## Why should a hybrid functional for a gate oxide use the exchange fraction 1/ε∞, and what gap follows?

> I need the gap of a high-permittivity gate oxide for a band-offset diagram. My model oxide has an assumed electronic dielectric constant of 4.4. A semilocal functional gives it an assumed gap of 4 eV. If I replace all semilocal exchange by Fock exchange and keep the same orbitals, the gap is an assumed 12 eV. I was told to mix in a fraction $1/\varepsilon_\infty$ of Fock exchange. Where does that fraction come from, and may I simply interpolate between the two gaps?

### Answer

The fraction is $\alpha=1/\varepsilon_\infty$. To first order, with the orbitals held fixed, the gap does interpolate:

$$E_g=E_{sl}+\frac{E_x-E_{sl}}{\varepsilon_\infty}.$$

For your model oxide, $\alpha$ is 0.227 and $E_g$ is 5.82 eV. Two derivations follow. The first compares operators, the second compares total energies.

**Conventions.** The nuclei are clamped, so $\varepsilon_\infty$ is the static dielectric constant of the electrons alone. The oxide is taken as isotropic. I write $k=e^2/(4\pi\varepsilon_0)$ and $v(r)=k/r$. The global hybrid is

$$E_{xc}^{(\alpha)}=\alpha E_x^{F}+(1-\alpha)E_x^{sl}+E_c^{sl},$$

with $F$ for Fock and $sl$ for semilocal. $E_{sl}$ is the gap at $\alpha=0$. $E_x$ is the gap at $\alpha=1$, taken as a difference of expectation values in the semilocal orbitals, with semilocal correlation retained. It is therefore not the gap of a self-consistent Hartree–Fock calculation.

---

## Route 1: match the operators, then use perturbation theory

**Step 1: the screened exchange.** Let $\gamma(\mathbf r,\mathbf r')=\sum_{occ}\phi_i(\mathbf r)\phi_i^*(\mathbf r')$ for one spin. As the reference, take the static Coulomb-hole-plus-screened-exchange self-energy,

$$\Sigma(\mathbf r,\mathbf r')=-\gamma(\mathbf r,\mathbf r')\,W(\mathbf r,\mathbf r')+\tfrac12\delta(\mathbf r-\mathbf r')\,[W-v](\mathbf r,\mathbf r').$$

The second term is local. For $\mathbf r\neq\mathbf r'$ only $-\gamma W$ is left.

The hybrid has a local part too, namely its semilocal potential. For $\mathbf r\neq\mathbf r'$ its kernel is

$$-\alpha\,\gamma(\mathbf r,\mathbf r')\,v(|\mathbf r-\mathbf r'|).$$

**Step 2: the long-range limit.** At separations large against the lattice period, the macroscopic law gives $W\to k/(\varepsilon_\infty|\mathbf r-\mathbf r'|)$. Use the same $\gamma$ in both kernels and equate their leading long-range forms wherever $\gamma\neq0$:

$$\alpha=\lim_{|\mathbf r-\mathbf r'|\to\infty}\frac{W}{v}=\frac1{\varepsilon_\infty}.$$

A model interaction makes the limit explicit:

$$W(r)=\frac kr\left[\frac1{\varepsilon_\infty}+\left(1-\frac1{\varepsilon_\infty}\right)e^{-\mu r}\right].$$

To transform it, use

$$\int \frac{e^{-\mu r}}{r}e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin(qr)\,dr=\frac{4\pi}{q^2+\mu^2}.$$

The bare interaction is the limit $\mu\to0$, so

$$\frac{W(q)}{v(q)}=\frac1{\varepsilon_\infty}+\left(1-\frac1{\varepsilon_\infty}\right)\frac{q^2}{q^2+\mu^2}.$$

This ratio tends to $1/\varepsilon_\infty$ as $q\to0$ and to 1 as $q\to\infty$. In real space, the ratio $W/v$ exceeds $1/\varepsilon_\infty$ by a relative amount $\delta$ at

$$r_\delta=\frac1\mu\ln\frac{\varepsilon_\infty-1}{\delta}.$$

With an assumed $\mu$ of 15 nm⁻¹ and $\delta$ = 0.01, the model gives $r_\delta$ = 0.389 nm.

**Step 3: the gap.** Keep the density and $\gamma$ at their semilocal values. The hybrid Hamiltonian is then

$$H_\alpha=H_{sl}+\alpha D,\qquad D=V_x^{F}-v_x^{sl}.$$

Let $v$ and $c$, used as state labels, denote the valence and conduction edges, and let them be non-degenerate. First-order perturbation theory gives

$$E_i(\alpha)=E_i^{sl}+\alpha\langle i|D|i\rangle,\qquad i=v,c.$$

Subtract the two edges:

$$E_g(\alpha)=E_{sl}+\alpha\big(\langle c|D|c\rangle-\langle v|D|v\rangle\big).$$

By the definition of $E_x$, the bracket is $E_x-E_{sl}$. Inserting $\alpha=1/\varepsilon_\infty$ gives the result.

**A check on the meaning of $E_x$.** Let $D$ also couple the two edge states at one wave vector, with matrix element $w$. With $d=E_x-E_{sl}$ and energies measured from midgap,

$$H_\alpha=\begin{pmatrix}-(E_{sl}+\alpha d)/2&\alpha w\\ \alpha w&(E_{sl}+\alpha d)/2\end{pmatrix}.$$

Its eigenvalues differ by

$$\sqrt{(E_{sl}+\alpha d)^2+4\alpha^2w^2}=E_{sl}+\alpha d+\frac{2\alpha^2w^2}{E_{sl}}+O(\alpha^3).$$

The coefficient linear in $\alpha$ is $d$, which contains the expectation-value gap $E_x$. For an assumed $w$ of 1 eV, diagonalisation at $\alpha=1/\varepsilon_\infty$ gives 5.836 eV, against 5.818 eV from the first-order formula. If the diagonalised gap at $\alpha=1$ were inserted as $E_x$, the formula would give 5.856 eV, because that gap already contains mixing of higher order in $\alpha$.

How far can the straight interpolation be trusted when the edges mix? The first-order gap is plotted against $\alpha$ together with the diagonalised gap for $w$ = 1 eV and for a stronger coupling of 3 eV, with $E_{sl}$ = 4 eV and $E_x$ = 12 eV held fixed. The curves separate as $\alpha$ grows, but at $\alpha=1/\varepsilon_\infty$ even the stronger coupling raises the gap by only 0.16 eV above the straight line.

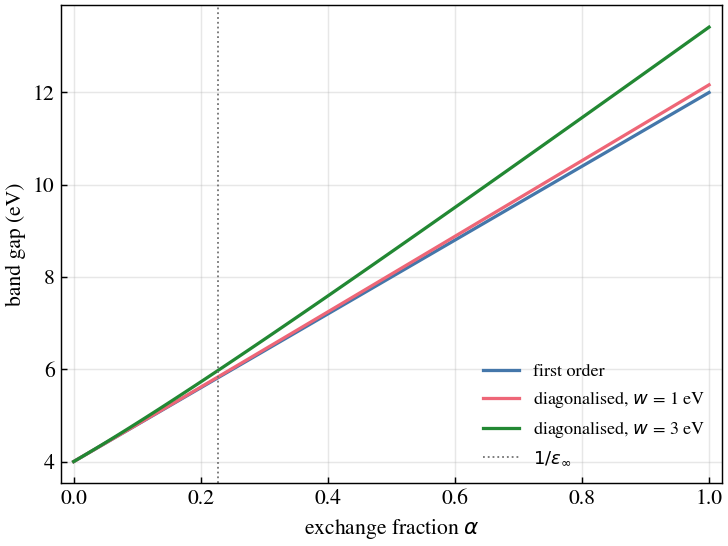

---

## Route 2: require a straight-line energy, then take energy differences

This route uses neither a self-energy nor perturbation theory for the band edges. It fixes $\alpha$ through the energy of a fractional charge.

**Step 1: a broad probe state.** Place in the oxide one localised spin-orbital $\phi$ with occupation $n$ between 0 and 1. Let it be the level that takes up the added electron. Give it the Gaussian density

$$p(r)=\frac{e^{-r^2/(2s^2)}}{(2\pi s^2)^{3/2}},$$

with $s$ large against the lattice period. The distance between two points drawn from $p$ follows a Gaussian law with variance $2s^2$ per axis. The self-repulsion is therefore

$$U=k\int_0^\infty\frac{4\pi r^2}{r}\,\frac{e^{-r^2/(4s^2)}}{(4\pi s^2)^{3/2}}\,dr=\frac{k}{\sqrt\pi\,s}.$$

**Step 2: the terms quadratic in $n$ before the host relaxes.** The Hartree energy contributes $+\tfrac12n^2U$. The Fock self-exchange of one spin-orbital is $-\tfrac12n^2U$, and the hybrid contains the fraction $\alpha$ of it. Hartree and Fock terms between probe and host are linear in $n$ while the host orbitals are fixed.

The semilocal terms have a short-range second derivative. Taking its kernel as bounded, the leading contribution is proportional to

$$\int p^2\,d^3r=\frac1{8\pi^{3/2}s^3}.$$

It falls as $s^{-3}$, whereas $U$ falls as $s^{-1}$. Gradient terms bring further inverse powers of $s$. The leading quadratic energy is thus $\tfrac12n^2(1-\alpha)U$.

**Step 3: the host relaxes.** Let the probe charge polarise the host as a linear dielectric. A polarisation $\mathbf P$ costs $P^2/[2\varepsilon_0(\varepsilon_\infty-1)]$ per volume. For one Fourier component, let $p_q$ be the probe density at full occupation and $y$ the induced density, both counted as electron densities. With $v_q=e^2/(\varepsilon_0q^2)$, the electrostatic and polarisation energy is

$$\mathcal E(y)=\frac{v_q}2|np_q+y|^2+\frac{v_q}{2(\varepsilon_\infty-1)}|y|^2.$$

Setting the derivative to zero gives

$$y=-\left(1-\frac1{\varepsilon_\infty}\right)np_q,\qquad \mathcal E_{min}=\frac{v_q n^2|p_q|^2}{2\varepsilon_\infty}.$$

Summed over $\mathbf q$, relaxation changes the Hartree term from $\tfrac12n^2U$ to $\tfrac12n^2U/\varepsilon_\infty$. The Fock self-term of the fixed probe orbital stays at $-\tfrac12\alpha n^2U$. With $\eta$ for the slope at $n=0$,

$$E(n)=E(0)+\eta n+\frac{n^2}2\left(\frac1{\varepsilon_\infty}-\alpha\right)U+O(s^{-3}).$$

**Step 4: the straight line.** The theorem of Perdew, Parr, Levy and Balduz states that the exact ground-state energy at zero temperature and fixed external potential is linear between adjacent integer electron numbers, provided the integer energies are convex. Require the hybrid to obey this at leading order in $1/s$. The curvature must vanish:

$$\left(\frac1{\varepsilon_\infty}-\alpha\right)U=0\quad\Longrightarrow\quad\alpha=\frac1{\varepsilon_\infty}.$$

The change of the level between empty and full, $E'(1)-E'(0)$, measures a violation. For an assumed $s$ of 1 nm, $U$ is 0.812 eV. The level then rises by 0.185 eV at $\alpha=0$ and changes by −0.0185 eV at $\alpha=1/4$. The second value is negative because $1/4$ exceeds $1/\varepsilon_\infty$ in this model.

**Step 5: the gap from total energies.** Return to the oxide without the probe, as a large crystal of $N$ electrons. At fixed orbitals and occupations, the hybrid energy is linear in $\alpha$:

$$E_\alpha=(1-\alpha)E_0+\alpha E_1.$$

Here $E_0$ is the semilocal energy and $E_1$ the energy with full Fock exchange. The same linearity holds for the combination

$$G(\alpha)=E_\alpha(N+1)+E_\alpha(N-1)-2E_\alpha(N),$$

where the added electron enters the conduction edge and the removed one leaves the valence edge. Hence

$$G(\alpha)=G(0)+\alpha\,[G(1)-G(0)].$$

It remains to identify $G(0)$ and $G(1)$ with the band gaps. The derivative of $E_\alpha$ with respect to an occupation is that orbital's energy expectation value. For Fock exchange, for example,

$$\frac{\partial}{\partial n_i}\left(-\frac12\sum_{jl}n_jn_lK_{jl}\right)=-\sum_jn_jK_{ij}=\langle i|V_x^F|i\rangle.$$

$G$ differs from the difference of these edge energies by self-terms of the two edge orbitals. Let the crystal be a ball of radius $L$ and let each edge density be at most $C$ times the uniform density $3/(4\pi L^3)$. The self-repulsion of a uniform unit charge in the ball is $6k/(5L)$, so that of an edge orbital is at most $6C^2k/(5L)$. With a bounded semilocal kernel, the semilocal self-terms fall as $L^{-3}$. All these terms vanish as $L\to\infty$, which leaves $G(0)=E_{sl}$ and $G(1)=E_x$. With $\alpha$ from Step 4,

$$E_g=E_{sl}+\frac{E_x-E_{sl}}{\varepsilon_\infty}.$$

---

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Condition that fixes $\alpha$ | Hybrid exchange equals statically screened exchange at long range | Energy is linear in the occupation of a broad localised state |
| Screening | Static $W$ with the macroscopic limit $1/\varepsilon_\infty$ | Linear dielectric response to the probe charge; the hybrid's own response has the same $\varepsilon_\infty$ |
| Short-range part | Left out of the matching | Bounded semilocal kernel, probe broad against the lattice period |
| Orbitals | Same $\gamma$ in both kernels; fixed density and $\gamma$ for the gap | Fixed probe orbital, no exchange coupling to the host response; fixed crystal orbitals for the gap |
| Step to the gap | First order in $\alpha D$, non-degenerate edges that remain the edges | Energy linear in $\alpha$, edge orbitals spread over a large crystal |

Both routes assume clamped nuclei, an isotropic oxide and a single $\alpha$ throughout it.

Two consequences matter for your band diagram. First, at fixed $E_{sl}$ and $E_x$,

$$\frac{dE_g}{d\varepsilon_\infty}=-\frac{E_x-E_{sl}}{\varepsilon_\infty^2},$$

which is −0.413 eV per unit of $\varepsilon_\infty$ for your model. Second, if the semiconductor and the oxide have different $\varepsilon_\infty$, the condition requires a different $\alpha$ on each side, so one global fraction cannot satisfy it for both.